# Why may parallel replica dynamics add up the times of all replicas, and how much does it gain?

## Question

I am simulating a hydrogen atom that hops between sites in a model of crystalline silicon, and nearly all my computer time goes into motion inside one site. Parallel replica dynamics tells me to run $N$ copies of the system, stop as soon as one of them escapes, and advance the clock by the sum of the times of all the copies.

This looks like cheating twice. First, $N-1$ of the copies never went anywhere, so why does their time count? Second, by keeping the fastest copy, don't I favour the fastest exit? I would like to see a derivation, preferably two that do not lean on each other, with the assumptions spelled out. And at what $N$ does adding processors stop paying?

## Answer

Running $N$ independent copies multiplies the rate of every exit by the same factor $N$. The ratios of the rates are therefore unchanged, and a clock that runs $N$ times faster removes the factor. The first derivation below shows this with the statistics of the earliest of $N$ random events. The second obtains it from the equation of motion, as an eigenvalue problem.

### Conventions and statement

A *state* is a region $\Omega$ of configuration space, here the configurations in which the H atom occupies a given site. Its boundary is divided into exit channels $\partial\Omega_i$. A *replica* is a copy of the system with its own independent random forces.

Wall-clock time is measured by the simulated time that one processor produces in it, so a serial run has speed 1. Unless stated otherwise, all processors are equally fast, escapes are detected at once, and communication takes no time. One cycle of the algorithm has three stages.

1. **Dephasing.** Each of the $N$ replicas is run until it has stayed in the current state for a prescribed time $\tau$; a replica that leaves earlier is restarted, and one that has finished waits. The stage has mean wall time $t_{\rm deph}$. Nothing is credited to the physical clock.
2. **Parallel stage.** All replicas run until the first one escapes, at wall time $W$, through channel $I$. The physical clock is credited with the sum $\Theta$ of the times simulated by all replicas. For equal speeds, $\Theta=NW$.
3. **Decorrelation.** The replica that escaped continues alone until it has stayed in one state for the time $\tau$. Any recrossings or quick further hops are thus simulated directly. The stage has mean duration $t_{\rm corr}$, all of which is credited to the physical clock.

Let $k_i$ be the escape rate through channel $i$ and $k=\sum_i k_i$. The first claim is

$$
\Pr(\Theta>\theta,\ I=i)=\frac{k_i}{k}\,e^{-k\theta},\tag{1}
$$

whatever the value of $N$. The summed time is exponential with rate $k$, the channels have weights $k_i/k$, and the two are independent. Since $N=1$ is the serial run, this is the sense in which the parallel stage is exact.

The speedup $S$ is the physical time credited per unit wall time in a long run. Take all states to be equivalent by symmetry, so that they share $k$, $t_{\rm deph}$ and $t_{\rm corr}$. The second claim is

$$
S=\frac{1/k+t_{\rm corr}}{1/(Nk)+t_{\rm deph}+t_{\rm corr}}.\tag{2}
$$

### Derivation 1: the earliest of $N$ random events

**Premise.** After dephasing the replicas are independent, and each escapes through channel $i$ between its own simulated times $s$ and $s+ds$ with probability

$$
p_i(s)\,ds=k_i\,e^{-ks}\,ds.\tag{3}
$$

The serial trajectory obeys the same law once it has completed the decorrelation stage. Summing (3) over channels and integrating from $s$ to infinity gives the probability $e^{-ks}$ that a replica has not escaped by time $s$.

**The first escape.** This step can be done for unequal processors at no extra cost. Let replica $r$ have simulated the time $s_r(t)$ when the wall clock shows $t$. The functions $s_r$ are fixed in advance, differentiable and increasing, with $s_r(0)=0$, and their sum

$$
\theta(t)=\sum_{r=1}^N s_r(t)
$$

grows without bound.

For replica $r$ to end the stage through channel $i$ in the wall-time interval $dt$, it must escape in that interval while all the others are still inside. By independence the probability is a product:

$$
k_i\,e^{-ks_r(t)}\,\dot s_r(t)\,dt\;\prod_{r'\ne r}e^{-ks_{r'}(t)}
= k_i\,e^{-k\theta(t)}\,\dot s_r(t)\,dt .
$$

The replicas that went nowhere enter here. Each contributes its survival probability, and multiplying exponentials adds their times in the exponent.

Two continuous, independent escape times coincide with probability zero, so the events for different $r$ exclude each other and their probabilities add:

$$
\Pr(W\in dt,\ I=i)=k_i\,e^{-k\theta(t)}\sum_{r=1}^N\dot s_r(t)\,dt
=k_i\,e^{-k\theta(t)}\,\dot\theta(t)\,dt .
$$

Because $\theta(t)$ increases from zero to infinity, it can serve as the variable in place of $t$. With $\Theta=\theta(W)$,

$$
\Pr(\Theta\in d\theta,\ I=i)=k_i\,e^{-k\theta}\,d\theta .\tag{4}
$$

This is the serial law (3). Integration from $\theta$ to infinity gives (1), and setting $\theta=0$ in (1) gives the weight $k_i/k$. Keeping the fastest replica therefore favours no exit.

**The speedup.** Return to equal speeds, $s_r(t)=t$. From (4),

$$
\langle\Theta\rangle=\int_0^\infty \theta\,k\,e^{-k\theta}\,d\theta=\frac1k,
\qquad
\langle W\rangle=\frac{\langle\Theta\rangle}{N}=\frac1{Nk}.
$$

Let cycle $n$ spend the wall times $A_n$, $W_n$ and $C_n$ in its three stages. It credits $\Theta_n+C_n$ to the physical clock. After $M$ cycles the ratio of physical time to wall time is

$$
S_M=\frac{\frac1M\sum_{n=1}^M(\Theta_n+C_n)}{\frac1M\sum_{n=1}^M(A_n+W_n+C_n)}.
$$

Take the cycles to be independent and identically distributed, with finite means. By the strong law of large numbers the numerator tends to $1/k+t_{\rm corr}$ and the denominator to $t_{\rm deph}+1/(Nk)+t_{\rm corr}$. Their ratio is (2). The three durations within one cycle need not be independent of each other, since the mean of a sum is the sum of the means.

### Derivation 2: an eigenvalue problem and a stationary current

This route does not assume (3). It starts from overdamped Langevin dynamics in a potential $V(x)$, with a constant diffusion coefficient $D$ and $\beta=1/(k_BT)$. The state $\Omega$ is bounded and connected, with a piecewise smooth boundary, and $V$ is continuous and piecewise smooth.

**One replica.** The density $p(x,t)$ of trajectories that have not yet escaped obeys the Fokker–Planck equation

$$
\partial_t p=Lp=-\nabla\cdot J[p],
\qquad
J[p]=-D\,e^{-\beta V}\,\nabla\!\left(e^{\beta V}p\right),\tag{5}
$$

with $p=0$ on $\partial\Omega$. For two functions $f$ and $g$ that vanish on the boundary, integration by parts gives

$$
\int_\Omega e^{\beta V}f\,Lg\,dx
=-D\int_\Omega e^{-\beta V}\,\nabla(e^{\beta V}f)\cdot\nabla(e^{\beta V}g)\,dx .
$$

So $L$ is symmetric and negative in the scalar product with weight $e^{\beta V}$. By the spectral theorem for elliptic operators on a bounded connected region, it has a complete set of eigenfunctions, $L\phi_n=-\lambda_n\phi_n$, with $0<\lambda_1<\lambda_2\le\dots$, and $\phi_1$ can be chosen positive. Write $\nu$ for $\phi_1$ normalised to $\int_\Omega\nu\,dx=1$.

Any initial density evolves as

$$
p(x,t)=c_1e^{-\lambda_1t}\,\nu(x)+\sum_{n\ge2}c_n\,e^{-\lambda_nt}\,\phi_n(x),
$$

where $c_1>0$ because it is the overlap of a non-negative density with a positive function. Dividing by the survival probability gives the density of a trajectory that has stayed in the state for the time $\tau$:

$$
\frac{p(x,\tau)}{\int_\Omega p(x',\tau)\,dx'}=\nu(x)+O\!\left(e^{-(\lambda_2-\lambda_1)\tau}\right).\tag{6}
$$

The limit $\nu$ is the *quasi-stationary distribution*. Equation (6) explains both overhead stages. Decorrelation brings the actual trajectory to $\nu$, and dephasing produces $N$ independent samples of the same $\nu$ to stand in for it. From here on, take the replicas to start in $\nu$.

Define the rates as an eigenvalue and as boundary currents, with $\hat n$ the outward normal:

$$
k=\lambda_1,\qquad k_i=\int_{\partial\Omega_i}J[\nu]\cdot\hat n\,dA .\tag{7}
$$

The divergence theorem shows that they are consistent:

$$
\sum_i k_i=\int_\Omega\nabla\cdot J[\nu]\,dx=-\int_\Omega L\nu\,dx=k .
$$

**All replicas as one system.** The $N$ replicas form a single point $(x_1,\dots,x_N)$ in the product region $\Omega^N$. The parallel stage ends when this point reaches the boundary of $\Omega^N$. With independent random forces the Fokker–Planck operator is the sum $\sum_rL_r$, where $L_r$ acts on $x_r$. In terms of the physical clock $\theta=Nt$, the joint density obeys

$$
\partial_\theta P=\frac1N\sum_{r=1}^N L_rP,
\qquad
P\big|_{\theta=0}=P_0=\prod_{r=1}^N\nu(x_r).\tag{8}
$$

Each $L_r$ multiplies $P_0$ by $-k$, and so does their average. Hence $P=e^{-k\theta}P_0$ solves (8), with a decay rate that does not contain $N$.

Channel $i$ of the joint system consists of $N$ faces of $\Omega^N$, the face $r$ being the set where $x_r$ lies on $\partial\Omega_i$. By (8), the outward current density on that face, per unit of $\theta$, is

$$
\frac1N\,e^{-k\theta}\;J[\nu](x_r)\cdot\hat n\,\prod_{r'\ne r}\nu(x_{r'}).
$$

Each of the other coordinates integrates to 1, and the $N$ equal faces cancel the factor $1/N$. The probability that the escape occurs in $d\theta$ through the surface element $dA$ of $\partial\Omega$ is therefore

$$
e^{-k\theta}\,J[\nu]\cdot\hat n\;dA\,d\theta .\tag{9}
$$

Integrating over $\partial\Omega_i$ with (7), and over the clock from $\theta$ to infinity, gives (1).

Equation (9) says more than (1): the exit *point* has the serial distribution too. The dynamics is Markovian, so the later motion depends on the past through that point alone. The trajectory continued in stage 3 thus has the same law as a serial one.

**The speedup.** Consider a large ensemble of independent runs of the algorithm in a steady state. Let $w_{\rm d}$, $w_{\rm p}$ and $w_{\rm c}$ be the fractions of runs in the dephasing, parallel and decorrelation stages. The stages form a loop, so the same current $j$, in cycles per run and per unit wall time, passes through each.

Runs enter the parallel stage with density $P_0$ and are absorbed at the boundary of $\Omega^N$. Their stationary density $Q$ obeys

$$
\sum_{r=1}^N L_rQ+jP_0=0 .
$$

Since $P_0$ is an eigenfunction with eigenvalue $-Nk$, the solution is $Q=jP_0/(Nk)$, and its integral is $w_{\rm p}=j/(Nk)$.

For either of the other stages, let $G(a)$ be the probability that it lasts longer than $a$. The fraction of runs that entered between $a$ and $a+da$ ago and are still there is $jG(a)\,da$. The integral of $G$ is the mean duration, so $w_{\rm d}=j\,t_{\rm deph}$ and $w_{\rm c}=j\,t_{\rm corr}$. The three fractions add up to 1, which fixes the current:

$$
j=\frac1{1/(Nk)+t_{\rm deph}+t_{\rm corr}} .
$$

The physical clock runs at speed 0 during dephasing, at speed $N$ in the parallel stage and at speed 1 during decorrelation. Its mean speed is

$$
S=N\,w_{\rm p}+w_{\rm c}=j\left(\frac1k+t_{\rm corr}\right),
$$

which is (2).

### What each route assumes

**Route 1 assumes the escape law and no equation of motion.** It holds for any dynamics, with or without inertia, whose escapes obey (3), and it allows unequal processor speeds that are fixed in advance. It does not say how large $\tau$ must be. It yields the law of the time and the channel; the continuation is right as well if the channel label carries everything on which the later motion depends.

Premise (3) has two parts, and each is needed.

*The waiting time must be exponential.* Let one replica have a survival probability $e^{-H(s)}$, with $H$ finite and positive for $s>0$. At equal speeds the summed time has survival probability $e^{-NH(\theta/N)}$. Agreement with the serial run for every $N$ requires $H(Ns)=NH(s)$. It follows that $H(\rho s)=\rho H(s)$ for every positive rational $\rho$, and since $H$ is monotonic, it is linear.

*The channel must be independent of the waiting time.* Suppose that the time is exponential, but that escapes before some time $s_0$ use channel 1 and later ones use channel 2. The serial weight of channel 1 is $1-e^{-ks_0}$. The parallel stage selects the earliest of $N$ escapes and gives it the weight $1-e^{-Nks_0}$. The bias suspected in the question would then be real.

**Route 2 assumes the equation of motion and derives the escape law.** Its premises are overdamped dynamics at fixed temperature in a time-independent potential, a bounded connected state, equal processor speeds and a start in $\nu$. Both parts of (3) follow from (9) with $N=1$. No high barrier was assumed.

The spectral gap $\lambda_2-\lambda_1$ sets the price of the start in $\nu$. For finite $\tau$, let each replica's distribution differ from $\nu$ by at most $\varepsilon$ in total variation, meaning that no probability differs by more than $\varepsilon$. By (6), $\varepsilon$ is of order $e^{-(\lambda_2-\lambda_1)\tau}$. Replacing the factors of $P_0$ one at a time shows that the joint distribution differs by at most $N\varepsilon$. The probabilities in (1) are then in error by at most $N\varepsilon$, so a fixed tolerance is met with a $\tau$ that grows as $\ln N$.

**Both routes assume independent replicas.** Route 1 uses this in the product of survival probabilities, and route 2 in the product $P_0$ and the sum of operators. If all replicas had the same starting point and the same random forces, they would escape together, and the mean credited time would be $N/k$. For (2), both routes also use equivalent states and finite mean durations of the stages.

**Both routes assume immediate detection**, but this can be relaxed. Suppose that a check at intervals $\Delta$ registers every escape since the previous check, and put $q=e^{-k\Delta}$. Let check $m$ be the first to register an escape, and let $r$ be the lowest label among the replicas that escaped. This outcome has probability

$$
q^{N(m-1)}\,q^{r-1}(1-q)=q^{n-1}(1-q),\qquad n=N(m-1)+r .
$$

The pairs $(m,r)$ correspond one to one to the positive integers $n$, and the right side is the law of a serial run checked at the same intervals. One should therefore continue replica $r$ and credit $n\Delta$. Crediting $Nm\Delta$ would add a spurious time $(N-r)\Delta$.

### When more processors stop paying

Subtracting the denominator of (2) from its numerator shows that $S>1$ precisely when $k\,t_{\rm deph}<1-1/N$.

Equation (2) holds for each $N$ with the mean durations that belong to that $N$. Now take $t_{\rm deph}$ and $t_{\rm corr}$ to be independent of $N$. Then (2) can be written

$$
S=S_\infty\,\frac{N}{N+N_*},\qquad
N_*=\frac1{k\,(t_{\rm deph}+t_{\rm corr})},\qquad
S_\infty=(1+k\,t_{\rm corr})\,N_* .\tag{10}
$$

For $N\ll N_*$ the speedup is proportional to $N$, and for $N\gg N_*$ it approaches $S_\infty$. At $N=N_*$, where $Nk(t_{\rm deph}+t_{\rm corr})=1$, the parallel stage takes half of the wall time and $S=S_\infty/2$. Beyond that point, no number of further processors can gain more than a factor of 2.

### A model of H in silicon

Represent the hydrogen atom by one coordinate along a chain of sites with alternating barriers, so that neighbouring sites are mirror images. Within a site, $-\ell<x<\ell$, the potential rises linearly from zero at $x=0$ to $E_+$ at $x=\ell$ and to $E_-$ at $x=-\ell$. An escape is the first arrival at a barrier top.

The assumed parameters are $E_+$ = 0.50 eV, $E_-$ = 0.55 eV, $\ell$ = 0.1 nm and $D$ = 0.02 nm²/ps, and the temperature is 500 K. The results below belong to this model, not to real silicon.

Put $y=|x|/\ell$, $b_\pm=\beta E_\pm$, $\mu=k\ell^2/D$ and $\nu\propto e^{-\beta V}u$. On each side, $L\nu=-k\nu$ becomes $u''-b_\pm u'=-\mu u$, with primes denoting derivatives in $y$. The solution with $u(0)=1$ and $u(1)=0$ is

$$
u_\pm(y)=e^{b_\pm y/2}\,\frac{\sinh[\kappa_\pm(1-y)]}{\sinh\kappa_\pm},
\qquad
\kappa_\pm=\sqrt{b_\pm^2/4-\mu}.
$$

Continuity of the current at $x=0$ requires $u_+'(0)+u_-'(0)=0$, that is,

$$
\kappa_+\coth\kappa_++\kappa_-\coth\kappa_-=\frac{b_++b_-}{2}.
$$

The root is $\mu$ = 8.66 × 10⁻⁴. Its eigenfunction is positive, so it is the lowest mode, and the mean escape time is $1/k$ = 578 ps. By (7) the channel rates are proportional to the outward currents,

$$
k_\pm\propto-e^{-b_\pm}u_\pm'(1)=\frac{\kappa_\pm\,e^{-b_\pm/2}}{\sinh\kappa_\pm}.
$$

This gives the weights $k_+/k$ = 0.744 and $k_-/k$ = 0.256, for any number of replicas.

To bound the gap, impose the extra condition $u(0)=0$. The lowest mode on each side is then $e^{b_\pm y/2}\sin\pi y$, with eigenvalue $(b_\pm^2/4+\pi^2)D/\ell^2$. By the min–max principle, one constraint cannot raise the lowest eigenvalue above $\lambda_2$. Since $b_+<b_-$,

$$
\lambda_2\ge\frac{D}{\ell^2}\left(\frac{b_+^2}{4}+\pi^2\right).
$$

The relaxation time $1/(\lambda_2-\lambda_1)$ in (6) is thus at most 11.5 fs.

Take assumed mean durations $t_{\rm deph}$ = 0.5 ps and $t_{\rm corr}$ = 0.5 ps, both longer than this and independent of $N$. Equation (10) gives $N_*$ = 578 and $S_\infty$ = 578, and (2) gives:

| Replicas $N$ | Speedup $S$ | Speedup per processor $S/N$ | $S/S_\infty$ |
|---|---|---|---|
| 1 | 0.999 | 0.999 | 0.00173 |
| 10 | 9.84 | 0.984 | 0.0170 |
| 100 | 85.3 | 0.853 | 0.148 |
| 1000 | 366 | 0.366 | 0.634 |
| 10000 | 547 | 0.0547 | 0.945 |

With one replica the speedup is below 1, because dephasing costs wall time and credits nothing. Going from 10 to 100 replicas, both below $N_*$, multiplies the speedup by 8.67. Going from 1000 to 10000, both above $N_*$, multiplies it by 1.49.

Compared with the ideal speedup $S=N$, the speedup (2) keeps pace for $N\ll N_*$ and then falls behind, as the logarithmic plot shows for $1/k$ = 578 ps, $t_{\rm deph}$ = 0.5 ps and $t_{\rm corr}$ = 0.5 ps. The curve bends near $N_*$ = 578, where it has reached half of its limit, and levels off at $S_\infty$ = 578 because dephasing and decorrelation then take nearly all the wall time.

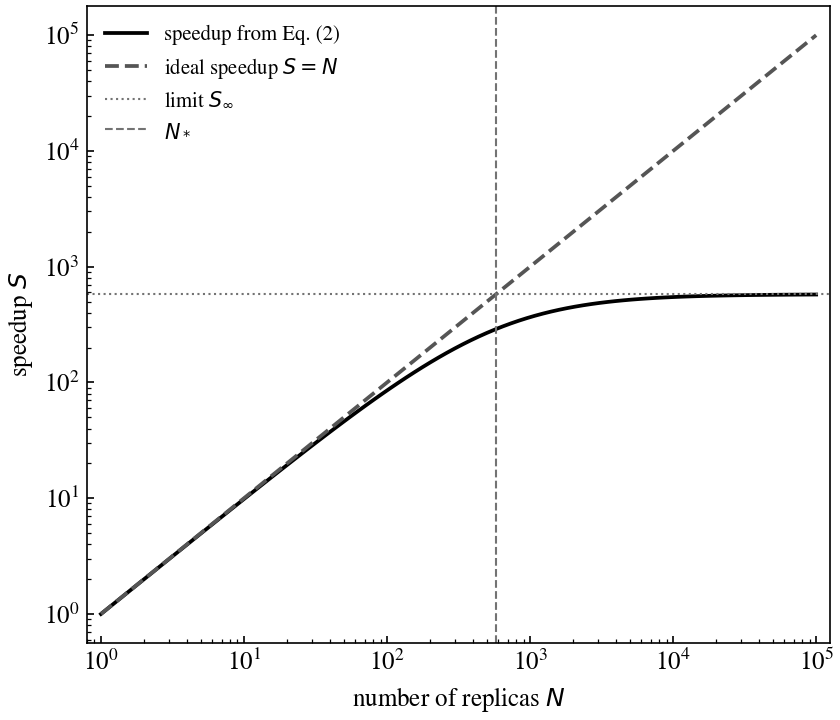

